# How does Boltzmann–Matano inversion of a boron profile scale, and where do its regimes change over?

**Question.** I diffuse boron into silicon from a glass source that holds the surface concentration at 2 × 10²⁰ cm⁻³ for 1800 s. A second wafer gets a weaker source, 10¹⁸ cm⁻³, for the same time. From each single profile $C(x)$ I want the concentration-dependent diffusivity $D(C)$. My depth zero may be off by 5 nm, and my data for the weaker source stop at 10¹⁶ cm⁻³. Which dimensionless groups control the profile and the inversion? What do the weak and strong limits look like, with their first corrections, and where are the crossovers?

---

**Answer.** The inversion needs the local slope and the area under the depth-versus-concentration curve:

$$D(C_1)=-\frac{1}{2t}\left.\frac{dx}{dC}\right|_{C_1}\int_0^{C_1}x\,dC .$$

Here $x$ is measured from the fixed surface into the silicon. One group, $S=C_s/n_i$, controls the shape of the boron profile in the model below. Here $C_s$ is the surface concentration and $n_i$ the intrinsic carrier density during diffusion. Setting the leading weak-source and strong-source doses equal puts the crossover at $S=$ 0.808.

## 1. The inversion and its premises

The premises are one-dimensional diffusion in a half-space, $D$ depending on $C$ alone, an initially boron-free solid, a surface that does not move, and $C(0,t)=C_s$ from $t=0$ on. The profile falls monotonically, and both $xC$ and the flux vanish deep inside. The equation is

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D\frac{\partial C}{\partial x}\right).$$

With $\xi=x/\sqrt t$, the equation and its boundary values contain no separate $t$:

$$-\frac{\xi}{2}\frac{dC}{d\xi}=\frac{d}{d\xi}\left(D\frac{dC}{d\xi}\right).$$

Integrating from the deep end, where $C=0$, to the level $C_1$ gives

$$-\frac12\int_0^{C_1}\xi\,dC=D(C_1)\left.\frac{dC}{d\xi}\right|_{C_1}.$$

Restoring $x$ yields the inversion formula.

For a step start in an infinite solid, the flux vanishes at both ends. The same integration over the whole step, of height $C_L$, then gives $\int_0^{C_L}x\,dC=0$. This condition fixes the Matano plane, from which $x$ is measured in that case. With a constant source, the corresponding integral is the dose $Q=\int_0^{C_s}x\,dC$, which is positive, and the origin stays at the surface.

A linear profile tests the prefactor. For $C=C_s(1-x/L)$ with $L\propto\sqrt t$, the formula returns

$$D=\frac{L^2}{2t}\frac{C}{C_s}\left(1-\frac{C}{2C_s}\right).$$

Substitution into the diffusion equation confirms this pair for $0<x<L$.

A compact form helps with the limits. Choose a reference diffusivity $D_*$ and set $c=C/C_s$, $\eta=x/\sqrt{D_*t}$, $\kappa=D/D_*$ and $F(c)=\int_0^c\eta\,dc'$. Then $F'=\eta$, and the inversion reads

$$F\,F''=-2\kappa(c),\qquad F(0)=0,\quad F'(1)=0 .$$

The dose is $Q=C_s\sqrt{D_*t}\,F(1)$.

## 2. Dimensional analysis

Let $D_i$ be the diffusivity at vanishing boron concentration. The quantities $x,t,D_i,C,C_s,n_i$ form three independent groups, so

$$\frac{C}{C_s}=\Phi\left(\frac{x}{\sqrt{D_it}},\,S\right),\qquad \frac{Q}{C_s\sqrt{D_it}}=\Psi(S).$$

Under the stated premises, time sets the depth scale and leaves the shape unchanged. All depths at fixed $c$, and the dose, grow as $\sqrt t$.

The inversion has its own scaling rules:

- Multiplying all depths by $\lambda$ multiplies the inferred $D$ by $\lambda^2$. A small relative depth error $\epsilon$ therefore gives a relative error $2\epsilon+\epsilon^2$.
- Multiplying the time entered in the formula by $\tau$ divides the inferred $D$ by $\tau$.
- Multiplying all concentrations by $\mu$ leaves the value of $D$ unchanged and assigns it to the level $\mu C_1$.

## 3. Level regimes: $C\ll n_i$ and $C\gg n_i$

The boron model assumes fully ionised acceptors, local neutrality $p=C+n$, and $pn=n_i^2$, where $p$ and $n$ are the hole and electron densities. It also assumes a boron diffusivity $D_ip/n_i$ before field drift is added. Zero hole current sets the field to $(k_BT/e)\,d\ln p/dx$, with $e$ the elementary charge. Adding the drift of the negative acceptors gives the flux

$$J=-\frac{D_i}{n_i}\left(p\frac{dC}{dx}+C\frac{dp}{dx}\right)=-\frac{D_i}{n_i}\frac{d(pC)}{dx}.$$

With $w=C/n_i$ and $P=p/n_i=w/2+\sqrt{1+w^2/4}$, the total diffusivity is

$$\frac{D}{D_i}=q(w)=\frac{d(wP)}{dw}=\frac{P^2}{\sqrt{1+w^2/4}} .$$

It depends on $C$ alone, as the inversion requires. Expansion at both ends gives

$$q=1+w+\dots\quad(w\ll1),\qquad q=2w\left(1+\frac{1}{w^4}+\dots\right)\quad(w\gg1).$$

The leading forms meet at $C=n_i/2$. At that level the model gives $D=$ 1.59 $D_i$, compared with the common value $D_i$ of the two leading forms.

## 4. Weak source: $S\ll1$

Take $D_*=D_i$ and $y=\eta/2=x/(2\sqrt{D_it})$. To first order in $S$, $\kappa=1+Sc$, and the profile obeys

$$-2y\,c'=\left[(1+Sc)c'\right]',\qquad c(0)=1,\quad c(\infty)=0,$$

where primes denote $d/dy$. Write $c=\operatorname{erfc}y+S\,g(y)$. Collecting terms of first order gives

$$g''+2yg'=-\left(\operatorname{erfc}y\,(\operatorname{erfc}y)'\right)' .$$

The solution that vanishes at both ends is

$$g=\left(\frac12+\frac1\pi\right)\operatorname{erfc}y-\frac12\operatorname{erfc}^2y+\frac{y\,e^{-y^2}}{\sqrt\pi}\operatorname{erfc}y-\frac{e^{-2y^2}}{\pi}.$$

Its surface slope is $g'(0)=(2/\sqrt\pi)(1-1/\pi)$. The correction flattens the profile at the surface, while the diffusivity there rises by the factor $1+S$. Their product sets the surface flux. Since $Q=-2tD(C_s)\,dC/dx|_0$,

$$Q=\frac{2}{\sqrt\pi}C_s\sqrt{D_it}\left(1+\frac S\pi+O(S^2)\right).$$

## 5. Strong source: $S\gg1$

**Limiting profile.** Here $D\to2D_iC/n_i$. Choose $D_*=2SD_i$, so that $\kappa=c$ in the limit. This diffusivity vanishes at $c=0$, and the limiting profile has a front at a finite $\eta_f$. With $z=1-\eta/\eta_f$ and $c=\eta_f^2f(z)$,

$$(ff')'=\frac{1-z}{2}f',\qquad f(0)=0 .$$

Insert $f=\sum_{m\ge1}a_mz^m$. Equal powers require, for $m\ge2$,

$$\frac{m(m-1)}2\sum_{k=1}^{m-1}a_ka_{m-k}=\frac{(m-1)a_{m-1}-(m-2)a_{m-2}}2,$$

with $a_0=0$. The nonzero front slope is $a_1=1/2$. The next coefficients are $a_2=-1/8$, $a_3=$ 0.00694, $a_4=$ 8.68 × 10⁻⁴ and $a_5=$ 6.37 × 10⁻⁵. The surface condition $c=1$ at $z=1$ gives $\eta_f=f(1)^{-1/2}$. The polynomial through $z^5$ yields

- $\eta_f=$ 1.62, so the front lies at $x_f=\eta_f\sqrt{2SD_it}$;
- $F_0(1)=\eta_f^3\int_0^1f\,dz=$ 0.887, the dimensionless dose.

Near the front, $c\approx\eta_f(\eta_f-\eta)/2$: the limiting profile meets zero with a finite slope.

**Leading correction.** At finite $S$, write $\kappa=c+d(c)$ with

$$d(c)=\frac{q(Sc)-2Sc}{2S}.$$

Let $F=F_0+F_1$, where $F_0F_0''=-2c$. The linear equation is

$$F_1''+\frac{F_0''}{F_0}F_1=-\frac{2d}{F_0},\qquad F_1(0)=F_1'(1)=0 .$$

The limiting equation is unchanged by $F_0(c)\to\lambda^{3/2}F_0(c/\lambda)$. Differentiating at $\lambda=1$ gives a solution of the homogeneous linear equation:

$$H=\frac32F_0-cF_0',\qquad H(0)=0,\quad H'(1)=-F_0''(1)=\frac{2}{F_0(1)} .$$

Multiply the equation for $F_1$ by $H$ and integrate by parts twice. The boundary term at $c=1$ leaves

$$\frac{F_1(1)}{F_0(1)}=\int_0^1\left(\frac32-\frac{cF_0'}{F_0}\right)d(c)\,dc .$$

A uniform relative rise $\epsilon$ of $D$ tests this result. It corresponds to $d=\epsilon c$, and the integral returns $\epsilon/2$, as the scaling $Q\propto\sqrt D$ demands.

The excess $d$ is concentrated at $c\sim1/S$, where the bracket tends to $1/2$. The integral of the excess follows from $q=d(wP)/dw$:

$$\int_0^1d\,dc=\frac{1}{2S^2}\left[SP(S)-S^2\right]\to\frac1{2S^2}.$$

Therefore

$$Q=F_0(1)\,C_s\sqrt{2SD_it}\left(1+\frac1{4S^2}+\dots\right).$$

In the layer $c\sim1/S$, $F_1$ is of order $S^{-2}$ and $F_0$ of order $S^{-1}$, up to logarithms. The discarded quadratic terms and the variation of the bracket therefore enter the relative dose at order $S^{-3}$, up to logarithms.

The dose thus changes from $Q\propto C_s$ at fixed $n_i$ to $Q\propto C_s^{3/2}$. Both limits retain $Q\propto\sqrt t$.

## 6. The crossover in source strength

Equating the two leading doses gives

$$S_\times=\frac{2}{\pi F_0(1)^2},$$

which is 0.808. At this point the first weak-source correction is 25.7 %, and the first strong-source correction is 38.3 %.

Equating the two leading doses corresponds to the intersection of the leading weak-source and strong-source lines at $S_\times$, drawn here for the scaled dose $Q/(C_s\sqrt{D_it})$ against $S$. With their first corrections, both forms lie above this intersection. They run close together over a range of $S$ just above $S_\times$ and separate towards either end of the plot.

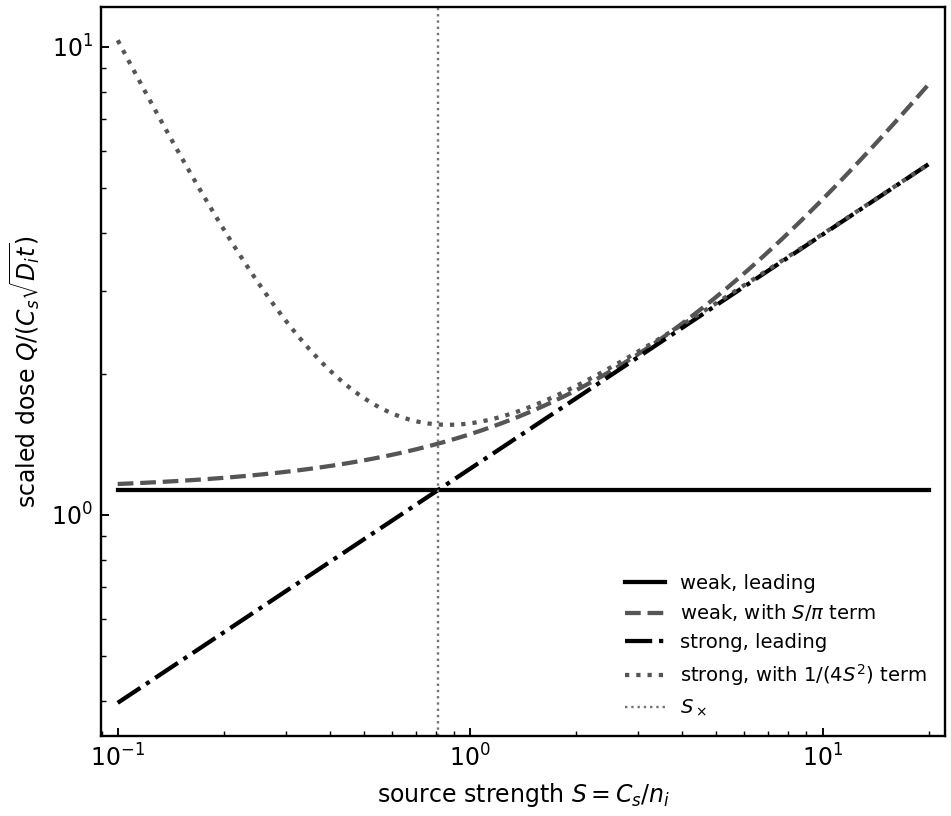

For a chosen relative correction $\epsilon$, the leading terms reach $\epsilon$ at $S=\pi\epsilon$ from the weak side and at $S=1/(2\sqrt\epsilon)$ from the strong side. For $\epsilon=$ 0.01, these values are 0.0314 and 5.

## 7. An error in the depth zero

Suppose every recorded depth is $x+b$. The slope is unchanged, while the area gains $bC_1$. The inferred value $D_b$ obeys

$$\frac{D_b}{D}=1+\frac{b}{\bar x(C_1)},\qquad \bar x(C_1)=\frac1{C_1}\int_0^{C_1}x\,dC .$$

For $|b|\ll\bar x$, the relative error is $b/\bar x$. For positive $b\gg\bar x$,

$$D_b=D\frac b{\bar x}\left(1+\frac{\bar x}{b}\right),$$

so the offset controls the answer. The crossover is $b=\bar x$, where the inferred diffusivity is twice the true one.

Because $x(C)$ decreases, $d\bar x/dC_1=(x-\bar x)/C_1$ is negative. A given offset therefore does its greatest relative damage at the surface level, where $\bar x=Q/C_s$. Since $\bar x\propto\sqrt t$, the relative error falls as $t^{-1/2}$. With $\bar x$ taken at the actual time $t$, the surface crossover time is $t_b=t(b/\bar x)^2$.

## 8. A concentration floor

If data below $C_f$ are omitted, the integral loses $\int_0^{C_f}x\,dC$. For a weak source at leading order, $F(c)=(2/\sqrt\pi)e^{-y^2}$. The inferred $D$ is therefore too low by the fraction

$$r=\frac{F(c_f)}{F(c_1)}=e^{-(y_f^2-y_1^2)},\qquad \operatorname{erfc}y_f=c_f=\frac{C_f}{C_s},$$

where $y_1$ belongs to the level $C_1$ and the slope is taken from intact data.

There are two limits:

- **Low floor, surface level.** With $y_1=0$ and $c_f\ll1$, the large-argument expansion of erfc gives $r=\sqrt\pi\,y_fc_f\left(1+1/(2y_f^2)+\dots\right)$.
- **Level just above the floor.** For $C_1=C_f(1+\epsilon)$, the loss is $r=1-\epsilon\,x(C_f)/\bar x(C_f)+\dots$, and the inferred $D$ tends to zero.

Half the area is lost when $y_1^2=y_f^2-\ln2$. For the weaker source, the floor has $y_f=$ 1.82. The surface diffusivity comes out 3.62 % low, and the half-loss level is 2.20 × 10¹⁶ cm⁻³.

## 9. Numbers for the two wafers

Take the assumed model parameters $n_i=$ 10¹⁹ cm⁻³ and $D_i=$ 2 × 10⁻¹⁴ cm²/s at the diffusion temperature. The results below belong to this model. Each dose includes the leading correction for its regime.

| Quantity | Strong source | Weak source |
|---|---:|---:|
| $C_s$ (cm⁻³) | 2 × 10²⁰ | 10¹⁸ |
| $S=C_s/n_i$ | 20 | 0.100 |
| Leading dose correction (%) | 0.0625 | 3.18 |
| Dose $Q$ (cm⁻²) | 6.74 × 10¹⁵ | 6.99 × 10¹² |
| Mean depth $Q/C_s$ (nm) | 337 | 69.9 |
| Surface error in $D$ from the offset (%) | 1.48 | 7.16 |
| Offset crossover time $t_b$ (s) | 0.396 | 9.22 |

The strong source lies above the upper threshold of Section 6. Its limiting front is at 613 nm, and its surface diffusivity is 8.00 × 10⁻¹³ cm²/s. The weak source lies between the two thresholds, on the weak side of $S_\times$, so its dose needs the $S/\pi$ term to meet the chosen tolerance. The same depth offset causes a larger relative error there because the mean depth is smaller.